# Cauchy interlacing and the Hylleraas–Undheim–MacDonald theorem

## Statement

Eigenvalues are numbered from the lowest upwards and repeated according to their multiplicity.

**Cauchy interlacing.** Let $A$ be a Hermitian $(n+1)\times(n+1)$ matrix with eigenvalues $a_k$. Let $B$, with eigenvalues $b_k$, be the principal block left by deleting one row and the column of the same index. Then

$$a_k\le b_k\le a_{k+1},\qquad k=1,\dots,n. \tag{1}$$

**Ritz values.** Let $\hat H$ be self-adjoint and bounded below. Let $\Sigma$ be the bottom of its essential spectrum (the continuum threshold), and let $E_1\le E_2\le\dots$ be its eigenvalues below $\Sigma$. Take linearly independent functions $\phi_1,\phi_2,\dots$ in the domain of $\hat H$. The Ritz values $\varepsilon_k^{(n)}$ of the first $n$ functions are the roots of

$$\det(H-\varepsilon S)=0,\qquad H_{ij}=\langle\phi_i|\hat H|\phi_j\rangle,\quad S_{ij}=\langle\phi_i|\phi_j\rangle. \tag{2}$$

A solution of $Hc=\varepsilon Sc$ gives the Ritz function $\sum_i c_i\phi_i$.

**Hylleraas–Undheim–MacDonald theorem.** If one function is added and the first $n$ are kept unchanged, then

$$\varepsilon_k^{(n+1)}\le\varepsilon_k^{(n)}\le\varepsilon_{k+1}^{(n+1)},\qquad k=1,\dots,n. \tag{3}$$

If $\hat H$ has at least $k$ eigenvalues below $\Sigma$, then for every $n\ge k$

$$E_k\le\varepsilon_k^{(n)}. \tag{4}$$

If it has fewer, then $\varepsilon_k^{(n)}\ge\Sigma$. Thus the $k$-th Ritz value cannot rise as the basis grows, and it bounds the $k$-th level below the continuum from above.

## Proof

**Min–max principle.** For a Hermitian matrix $A$ put $R(x)=x^\dagger Ax/x^\dagger x$. Then

$$a_k=\min_{\dim U=k}\;\max_{0\ne x\in U}R(x), \tag{5}$$

where $U$ runs over subspaces. To see this, expand $x$ in orthonormal eigenvectors, so that $R(x)$ is a weighted mean of eigenvalues. On the span of the first $k$ eigenvectors its maximum is $a_k$. Any $k$-dimensional subspace contains a nonzero vector orthogonal to the first $k-1$ eigenvectors, since this imposes $k-1$ linear conditions. For that vector $R\ge a_k$, which proves (5).

**Interlacing.** Let $W$ be the $n$-dimensional subspace of vectors whose component at the deleted index vanishes. On $W$ the quotients $R$ of $A$ and $B$ coincide. Hence $b_k$ is the minimum (5) restricted to subspaces of $W$, and $a_k\le b_k$. The span of the first $k+1$ eigenvectors of $A$ meets $W$ in at least $k$ dimensions. On this intersection $R\le a_{k+1}$, so $b_k\le a_{k+1}$.

**Nested bases.** Gram–Schmidt orthonormalisation of $\phi_1,\dots,\phi_n$ gives a triangular coefficient matrix $C$ with $C^\dagger SC=1$. Since

$$\det(C^\dagger HC-\varepsilon)=|\det C|^2\det(H-\varepsilon S),$$

the Ritz values are the eigenvalues of the Hermitian matrix $C^\dagger HC$. Adding $\phi_{n+1}$ leaves the first $n$ orthonormal functions unchanged. The old matrix is therefore a principal block of the new one, and (1) gives (3).

**Upper bound.** The span of the first $k$ Ritz functions contains a normalised $\psi$ orthogonal to the first $k-1$ eigenfunctions of $\hat H$. Membership of the span gives $\langle\psi|\hat H|\psi\rangle\le\varepsilon_k^{(n)}$. Orthogonality gives $\langle\psi|\hat H|\psi\rangle\ge E_k$ by the spectral theorem, and (4) follows. If fewer than $k$ eigenvalues lie below $\Sigma$, choose $\psi$ orthogonal to all their eigenfunctions; then $\Sigma\le\langle\psi|\hat H|\psi\rangle\le\varepsilon_k^{(n)}$.

## Hydrogen in two and three Gaussians

Take the nonrelativistic hydrogen atom with a fixed point nucleus and without spin. Lengths are in bohr and energies in hartree, so that

$$\hat H=-\tfrac12\nabla^2-\frac1r .$$

The spherically symmetric functions form an invariant subspace, and the theorem is applied within it. The index $k$ then counts s levels, with $E_k=-1/(2k^2)$ and $\Sigma=0$. The 1s and 2s levels are $-1/2$ and $-1/8$. Two functions are the fewest that give a second Ritz value, and a third lets both values move.

The basis functions are normalised Gaussians,

$$g_i(r)=\left(\frac{2\alpha_i}{\pi}\right)^{3/4}e^{-\alpha_i r^2},$$

with the assumed exponents $\alpha_1=0.2$, $\alpha_2=0.02$ and $\alpha_3=1.5$ in units of $\text{bohr}^{-2}$.

Put $\gamma=\alpha_i+\alpha_j$. The integrals of $e^{-\gamma r^2}$, $r^2e^{-\gamma r^2}$ and $e^{-\gamma r^2}/r$ over space are $(\pi/\gamma)^{3/2}$, $(3/2\gamma)(\pi/\gamma)^{3/2}$ and $2\pi/\gamma$. The kinetic integrand is $\tfrac12\nabla g_i\cdot\nabla g_j=2\alpha_i\alpha_jr^2g_ig_j$. Therefore

$$S_{ij}=\left(\frac{2\sqrt{\alpha_i\alpha_j}}{\gamma}\right)^{3/2},\qquad H_{ij}=S_{ij}\left(\frac{3\alpha_i\alpha_j}{\gamma}-2\sqrt{\frac{\gamma}{\pi}}\right). \tag{6}$$

| $ij$ | $S_{ij}$ | $H_{ij}$ (hartree) |
|---|---|---|
| 11 | 1 | -0.41365 |
| 22 | 1 | -0.19568 |
| 33 | 1 | 0.29559 |
| 12 | 0.43597 | -0.20696 |
| 13 | 0.51726 | -0.48717 |
| 23 | 0.10880 | -0.14491 |

### Two functions

For $g_1$ and $g_2$ write $s=S_{12}$, $P=H_{11}+H_{22}-2sH_{12}$ and $Q=H_{11}H_{22}-H_{12}^2$. Equation (2) becomes $(1-s^2)\varepsilon^2-P\varepsilon+Q=0$, with roots

$$b_{1,2}=\frac{P\mp\sqrt{P^2-4(1-s^2)Q}}{2(1-s^2)}. \tag{7}$$

Their values are $b_1=-0.4166$ and $b_2=-0.1130$ hartree. The first row of $Hc=b_kSc$ gives the Ritz functions

$$u_k=N_k\left[(b_ks-H_{12})\,g_1+(H_{11}-b_k)\,g_2\right],$$

where $N_k>0$ normalises $u_k$. They satisfy $\langle u_k|u_l\rangle=\delta_{kl}$ and $\langle u_k|\hat H|u_l\rangle=b_k\delta_{kl}$.

### Three functions

Put $t_k=\langle u_k|g_3\rangle$ and $w_k=\langle u_k|\hat H|g_3\rangle$. The normalised part of $g_3$ orthogonal to $u_1$ and $u_2$ is

$$\chi=\frac{g_3-t_1u_1-t_2u_2}{\nu},\qquad \nu=\sqrt{1-t_1^2-t_2^2}.$$

In the orthonormal basis $u_1,u_2,\chi$ the Hamiltonian matrix is

$$A=\begin{pmatrix}b_1&0&v_1\\0&b_2&v_2\\v_1&v_2&d\end{pmatrix},$$

$$v_k=\frac{w_k-b_kt_k}{\nu},\qquad d=\frac{H_{33}-\sum_{k=1}^{2}\left(2t_kw_k-b_kt_k^2\right)}{\nu^2}.$$

Here $v_1=-0.3172$, $v_2=-0.1206$ and $d=0.9927$ hartree. The block $B$ of (1) is $\operatorname{diag}(b_1,b_2)$. The characteristic polynomial is

$$p(\varepsilon)=\det(\varepsilon-A)=(\varepsilon-b_1)(\varepsilon-b_2)(\varepsilon-d)-v_1^2(\varepsilon-b_2)-v_2^2(\varepsilon-b_1).$$

At the two old roots it takes the values

$$p(b_1)=v_1^2(b_2-b_1)>0,\qquad p(b_2)=-v_2^2(b_2-b_1)<0. \tag{8}$$

Since $p\to\pm\infty$ as $\varepsilon\to\pm\infty$, one root lies below $b_1$, one between $b_1$ and $b_2$, and one above $b_2$:

$$a_1<b_1<a_2<b_2<a_3. \tag{9}$$

This is (1) for $n=2$, obtained without the min–max principle. By (8), for $b_1\ne b_2$ an old root $b_k$ remains a root if and only if its coupling $v_k$ vanishes.

To solve the cubic, put

$$m=\frac{b_1+b_2+d}{3},\qquad q=\sqrt{\frac{(b_1-m)^2+(b_2-m)^2+(d-m)^2+2v_1^2+2v_2^2}{6}}.$$

Then $p(m+y)=y^3-3q^2y+p(m)$. The substitution $y=2q\cos\vartheta$ turns $p=0$ into $2q^3\cos3\vartheta=-p(m)$. In ascending order the roots are

$$a_k=m+2q\cos\left[\frac13\arccos\left(-\frac{p(m)}{2q^3}\right)+\frac{2\pi k}{3}\right],\qquad k=1,2,3. \tag{10}$$

## Comparison with the general statement

The table lists the model's Ritz values in hartree, from (7) for each pair and from (10) for all three functions.

| Basis | $k=1$ | $k=2$ | $k=3$ |
|---|---|---|---|
| $g_1$ | -0.4136 | – | – |
| $g_1,g_2$ | -0.4166 | -0.1130 | – |
| $g_1,g_3$ | -0.4851 | 1.0120 | – |
| $g_2,g_3$ | -0.2237 | 0.3567 | – |
| $g_1,g_2,g_3$ | -0.4864 | -0.1229 | 1.0725 |
| Levels $E_k$ | $-1/2$ | $-1/8$ | $-1/18$ |

**Interlacing.** The value for $g_1$ alone lies between $b_1$ and $b_2$. Any pair can serve as the first two functions, so (3) requires each pair's values to interlace $a_1,a_2,a_3$. All three pairs do so.

The two Ritz values of $g_1,g_2$ enclose the one-function value $H_{11}$ however the second exponent is chosen, and each stays above its own level, $E_1$ or $E_2$. The curves show $b_1$ and $b_2$ from (7) against $\alpha_2$, with $\alpha_1=0.2\ \text{bohr}^{-2}$ held fixed. A diffuse second Gaussian can bring $b_2$ close to $E_2$ but hardly lowers $b_1$, whereas a tight one lowers $b_1$ towards $E_1$ and pushes $b_2$ above the threshold $\Sigma=0$.

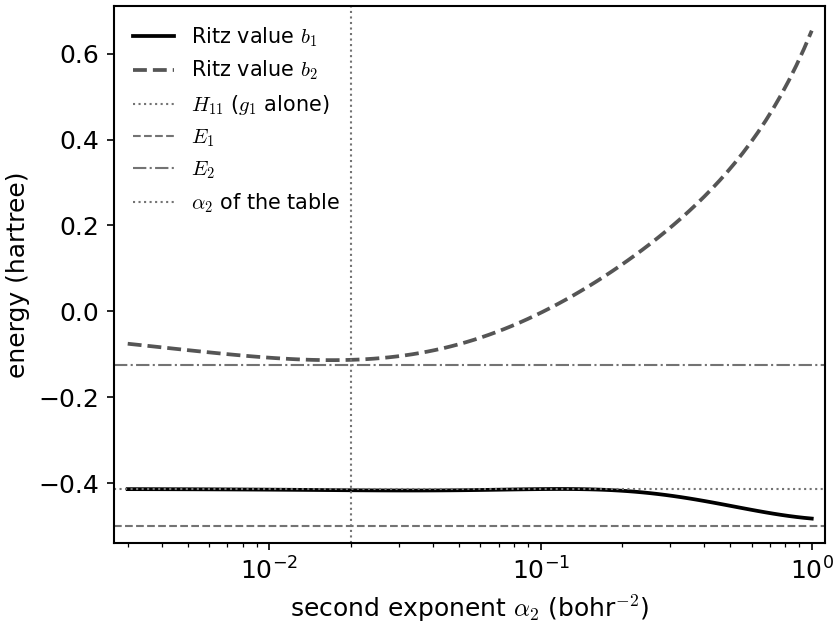

**Bounds.** Every Ritz value lies above the level in its column, as (4) requires. Adding $g_3$ to $g_1,g_2$ lowers the excess over the 1s level from 0.0834 to 0.0136 hartree. The excess over the 2s level falls from 0.0120 to 0.0021 hartree. Because $\operatorname{tr}A=b_1+b_2+d=a_1+a_2+a_3$, the two drops add up to the rise of the third root above $d$:

$$(b_1-a_1)+(b_2-a_2)=a_3-d=0.0798\ \text{hartree}.$$

**Counting bound states.** Since $b_2<\Sigma=0$, the two Gaussians $g_1,g_2$ suffice to prove that hydrogen has at least two bound s states. The root $a_3$ is positive, so this basis does not establish a third.

**The index matters.** The single function $g_2$ has the energy $H_{22}=-0.1957$ hartree, which is below the 2s level. As the first Ritz value of a one-function basis it bounds $E_1$, and it is no upper bound on $E_2$.

**Nesting matters.** Multiply all three exponents by an assumed factor of 10, so that the basis no longer contains $g_2$. Equations (2) and (6) then give a second Ritz value of 1.415 hartree. It obeys (4), but it lies above the two-function value $b_2$. A larger number of functions therefore does not by itself lower a Ritz value; the guarantee (3) holds when the larger space contains the smaller one.